# Notebook: how close does the electron come?

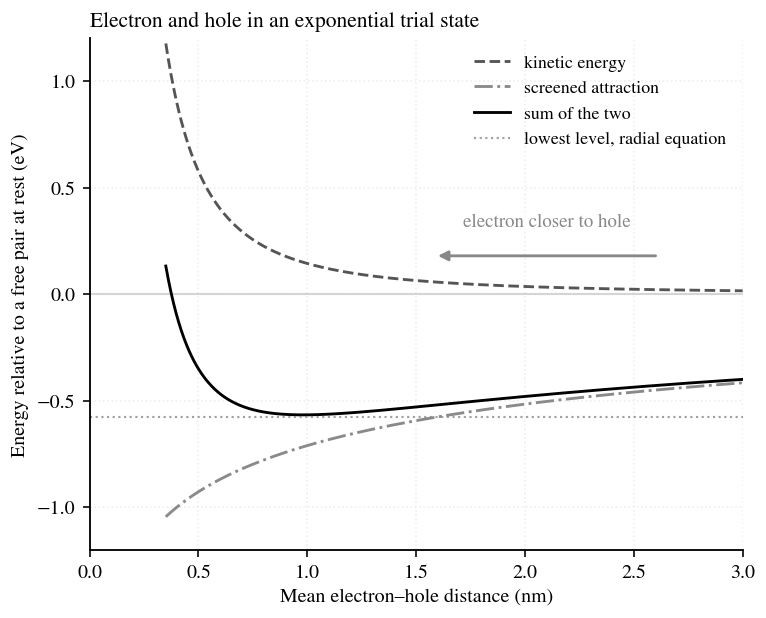

Fresh result for one electron and one hole in a free-standing semiconductor sheet, with rough parameters in the range of monolayer MoS₂. The bands are parabolic, and the pair has an exponential wavefunction whose size I can choose. So the horizontal axis isn't time: each point is a different trial state. Still, I'll follow the electron inwards along the arrow and keep its accounts.

I stop at 2, 1 and 0.5 nm, halving the distance each time. On the dash-dotted curve, the two drops are almost equal: about 0.19 eV for the first halving and 0.22 eV for the second.

That's odd for an attraction between charges. With $1/r$, even weakened by a constant factor, the second drop should be twice the first. Nearly equal gains for equal *ratios* of distance are the mark of a logarithm.

## Is it the sheet?

In this model the screening comes from the sheet's own polarization, with a screening length of 4.0 nm. Well inside that length, the polarized sheet guides the field along its plane. Field lines spreading in a plane thin out as $1/r$, not $1/r^2$, and a $1/r$ force gives a logarithmic energy.

The theory also fixes the size of the gain. With $e^2/4\pi\epsilon_0 = 1.44$ eV nm, each halving deep inside the screening length should bring

$$\frac{1.44\ \text{eV nm}}{4.0\ \text{nm}}\ln 2 = 0.25\ \text{eV}.$$

My two drops lie below this and climb towards it as the electron moves in. That fits: 1 nm is inside 4 nm, but not very far inside.

## Where the electron stops

Now the cost. Squeezing a wavefunction to half its size quadruples its kinetic energy, and the dashed curve does just that. Going from 2 to 1 nm costs about 0.11 eV, less than the attraction pays. Going from 1 to 0.5 nm costs over 0.4 eV, far more than it pays. The best distance must lie between these outer stops, and I can estimate it without using the solid curve.

Shrink the pair by a small fraction $f$. The kinetic energy $T$ goes as one over the distance squared, so it rises by $2fT$. The attraction pays $fC$, where $C$ is the gain per halving divided by $\ln 2$. Taking the average over my two halvings,

$$C \approx \frac{0.41\ \text{eV}}{2\ln 2} \approx 0.30\ \text{eV}.$$

Cost and gain balance when $2T = C$, so $T \approx 0.15$ eV. The dashed curve reads about 0.14 eV at 1 nm, which puts the balance at

$$\sqrt{\frac{0.14}{0.15}}\ \text{nm} \approx 0.97\ \text{nm}.$$

Then I drop a vertical line from the lowest point of the solid curve to the axis. The estimate holds, as closely as I can place so flat a minimum by eye.

The small gap between that minimum and the dotted line is what the exponential shape costs. The radial equation lets the wavefunction choose its own shape, and the energy falls only by about 0.01 eV more.

One thing in $2T = C$ I hadn't expected: there is no mass in it. Suppose the electron and hole were both twice as heavy, in the same sheet. The dashed curve would drop to half its height everywhere, and the pair would shrink to about 0.7 nm. But there its kinetic energy would be back near 0.15 eV, since the attraction still pays nearly the same per halving. In a hydrogen-like pair, with a plain $1/r$ attraction, doubling the masses would double the kinetic energy. Here the heavier electron moves in closer and ends up with almost the same kinetic bill.